Threshold shift of an upper-tier transistor caused by the tier below

Result

An n-channel transistor in the upper tier has a fully depleted body. A conductor of the lower tier, at potential V_B, faces the body through the inter-tier dielectric. When the back interface of the body is depleted and threshold is set by a fixed front-surface potential, the threshold voltage V_T of the upper front gate obeys

dV_T/dV_B = −C_s C_b / [C_ox (C_s + C_b)].   (1)

Here C_s = ε_s/t_s, C_b = ε_b/t_b and C_ox = ε_ox/t_ox are the capacitances per area of the body, the inter-tier dielectric and the front-gate dielectric. Each ε is an absolute permittivity and each t a thickness.

1. Premises and conventions

(a) The structure is planar, and all quantities depend on the depth x alone. The front interface is at x = 0 and the back interface at x = t_s. The front gate and the lower-tier conductor are equipotential planes.

(b) Source and drain are grounded, so the body is in equilibrium with the source. The electrostatic potential ψ(x) is zero where the intrinsic level coincides with the source Fermi level. With Boltzmann statistics and φ_t = k_B T/q, where q > 0 is the elementary charge, the carrier concentrations are n = n_i exp(ψ/φ_t) and p = n_i exp(−ψ/φ_t).

(c) The body has a uniform concentration N_A of ionised acceptors. Up to and including threshold, mobile charge is omitted from Poisson's equation. The magnitude of the acceptor charge per area is Q_A = q N_A t_s.

(d) The dielectrics contain no volume charge. The front and back interfaces carry fixed sheet charges Q_f and Q_i, which do not depend on bias.

(e) On the scale of ψ, the front gate has the potential V_G − Φ_f and the lower-tier conductor V_B − Φ_b. The constants Φ_f and Φ_b contain the work functions.

(f) Threshold is the front-gate voltage at which the front-surface potential ψ(0) reaches a fixed value ψ_T > 0. By (b), this fixes the electron concentration at the front surface. Section 6 replaces this criterion by a fixed electron number per area.

2. Potential in the body

The charge density is −q N_A, so Poisson's equation reads

d²ψ/dx² = q N_A/ε_s.   (2)

Let ψ_f = ψ(0) and ψ_b = ψ(t_s). Two integrations with these end values give

ψ(x) = ψ_f + (ψ_b − ψ_f) x/t_s + [q N_A/(2ε_s)] x (x − t_s).   (3)

The displacement in the +x direction is D = −ε_s dψ/dx. Differentiating (3) at the two ends gives

D(0) = C_s (ψ_f − ψ_b) + Q_A/2,   (4)
D(t_s) = C_s (ψ_f − ψ_b) − Q_A/2.   (5)

Their difference, D(t_s) − D(0) = −Q_A, is the acceptor charge, as Gauss's law requires.

3. Conditions at the two interfaces

The field in each dielectric is uniform. The displacement in the front dielectric is C_ox (V_G − Φ_f − ψ_f). Across the front interface the displacement rises by Q_f, so with (4)

C_ox (V_G − Φ_f − ψ_f) + Q_f = C_s (ψ_f − ψ_b) + Q_A/2.   (6)

The displacement in the inter-tier dielectric, again in the +x direction, is C_b (ψ_b − V_B + Φ_b). Across the back interface the displacement rises by Q_i, so with (5)

C_b (ψ_b − V_B + Φ_b) = C_s (ψ_f − ψ_b) − Q_A/2 + Q_i.   (7)

No mobile sheet charge appears in (7). This is where the depletion of the back interface enters.

4. Elimination of the back potential

Collecting the terms in ψ_b in (7) and setting ψ_f = ψ_T gives

ψ_b = [C_s ψ_T + C_b (V_B − Φ_b) − Q_A/2 + Q_i] / (C_s + C_b).   (8)

The lower tier therefore moves the back potential by the divider ratio

dψ_b/dV_B = C_b/(C_s + C_b).   (9)

Subtracting (8) from ψ_T gives

ψ_T − ψ_b = [C_b (ψ_T − V_B + Φ_b) + Q_A/2 − Q_i] / (C_s + C_b).   (10)

At threshold V_G = V_T and ψ_f = ψ_T. Solving (6) for V_T and inserting (10) yields

V_T = Φ_f + ψ_T − Q_f/C_ox + Q_A/(2C_ox)
  + C_s [C_b (ψ_T − V_B + Φ_b) + Q_A/2 − Q_i] / [C_ox (C_s + C_b)].   (11)

V_B occurs once in (11), with the coefficient stated in (1). This proves the result. The negative sign means that a more positive lower tier lowers the threshold of the upper n-channel device: it raises ψ_b, so the front gate has to supply less displacement to hold ψ_f at ψ_T.

Doping, fixed charges and work functions shift V_T but drop out of its slope. Written with thicknesses, the slope is

dV_T/dV_B = −(t_ox/ε_ox) / (t_s/ε_s + t_b/ε_b).   (12)

At fixed permittivities, its magnitude falls when the inter-tier dielectric or the body is made thicker, and it is proportional to the thickness of the front dielectric.

5. Bias window of the depleted back interface

The back interface is called depleted here when neither its electron nor its hole concentration exceeds the electron concentration at the front surface at threshold. By the expressions in (b), this means −ψ_T ≤ ψ_b ≤ ψ_T.

Setting ψ_b = ψ_T in (10) gives the upper end of the window,

V_+ = Φ_b + ψ_T + (Q_A/2 − Q_i)/C_b.   (13)

The lower end has a back potential smaller by 2ψ_T. By (9), it lies at

V_− = V_+ − 2ψ_T (1 + C_s/C_b).   (14)

Between these ends (11) is linear in V_B, so a finite swing ΔV_B shifts the threshold by

ΔV_T = −C_s C_b ΔV_B / [C_ox (C_s + C_b)].   (15)

Multiplying the slope by the width of the window gives the total threshold change available within it:

V_T(V_−) − V_T(V_+) = 2ψ_T C_s/C_ox.   (16)

The inter-tier capacitance cancels in (16). It sets the range of V_B over which this change is spread.

6. Threshold at a fixed electron number

Let threshold now be the gate voltage at which the number of electrons per area, N = ∫ n dx over the body, reaches a fixed value. Mobile charge is still omitted from Poisson's equation.

Compare two neighbouring threshold states, whose potentials differ by δψ(x). The fixed charges are the same in both, so (2) gives d²δψ/dx² = 0. Hence δψ is linear in x, δψ = α + βx. From (b), the condition δN = 0 becomes

0 = (1/φ_t) ∫ n δψ dx = (N/φ_t) (α + β z),  z = ∫ x n dx / N.   (17)

Thus δψ vanishes at the electron centroid z. The fixed-number criterion has the same local slope as a criterion that fixes the potential at depth z.

Because the charges do not change, the change of displacement δD is the same throughout the stack. From the front gate to depth z, and from depth z to the lower-tier conductor, the potential drops change by

δV_T = δD (1/C_ox + z/ε_s),
−δV_B = δD [1/C_b + (t_s − z)/ε_s].

Dividing the first relation by the second gives

dV_T/dV_B = −(1/C_ox + z/ε_s) / [1/C_b + (t_s − z)/ε_s].   (18)

For z = 0 this reduces to (1), which confirms (1) by a second route. As z increases, the numerator of the fraction grows and its denominator shrinks, so the magnitude of the coupling increases. A quoted coupling coefficient therefore needs its threshold criterion. Since z depends on V_B, (18) is a local slope.

7. Numerical illustration

Consider a silicon body of t_s = 7 nm over an inter-tier oxide of t_b = 100 nm at 300 K. The relative permittivity of silicon is 11.7 (compiled value at 300 K, Ioffe Institute). The remaining parameters define a model device: an assumed relative permittivity of 3.9 for both oxides, an assumed front-oxide thickness of 1 nm, an assumed acceptor concentration of 10¹⁷ cm⁻³, an assumed ψ_T of 0.35 V and an assumed Φ_b of 0.3 V. The model has Q_i = 0. The lower-tier conductor switches from 0 to 0.7 V.

The capacitance ratios are C_s/C_ox = 0.429 and C_b/C_ox = 0.0100. Equation (1) then gives

dV_T/dV_B = −9.77 mV/V,

and (15) gives the threshold shift for the full swing,

ΔV_T = −6.84 mV.

The depletion premise is checked with (8). The back potential at threshold is 0.331 V when the lower tier is at 0 V and 0.347 V when it is at 0.7 V. Both values lie between −ψ_T and ψ_T. Since ψ_b is linear in V_B, the back interface is depleted over the whole swing.

For the fixed-number criterion, take the threshold state of criterion (f) at V_B = 0 as the reference. Inserting (3) into the centroid integral gives z = 3.08 nm, and (18) gives a local slope of −20.0 mV/V. This is 2.05 times the front-surface value, for the same device and the same electrostatics.

Equations (12) and (18) give the magnitude of the coupling as a function of the inter-tier thickness t_b, plotted here for the two threshold criteria with t_s = 7 nm, t_ox = 1 nm and the other device parameters unchanged. For each t_b, the centroid z is taken from the threshold state of criterion (f) at V_B = 0. Both couplings fall as the inter-tier dielectric is made thicker, and the fixed-number value stays above the front-surface value throughout the plotted range.

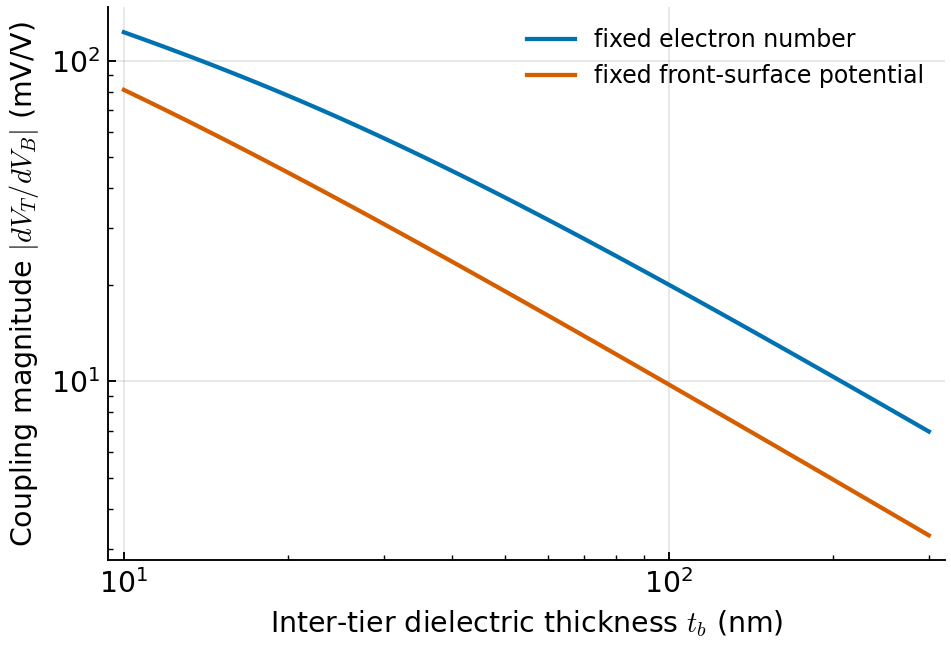

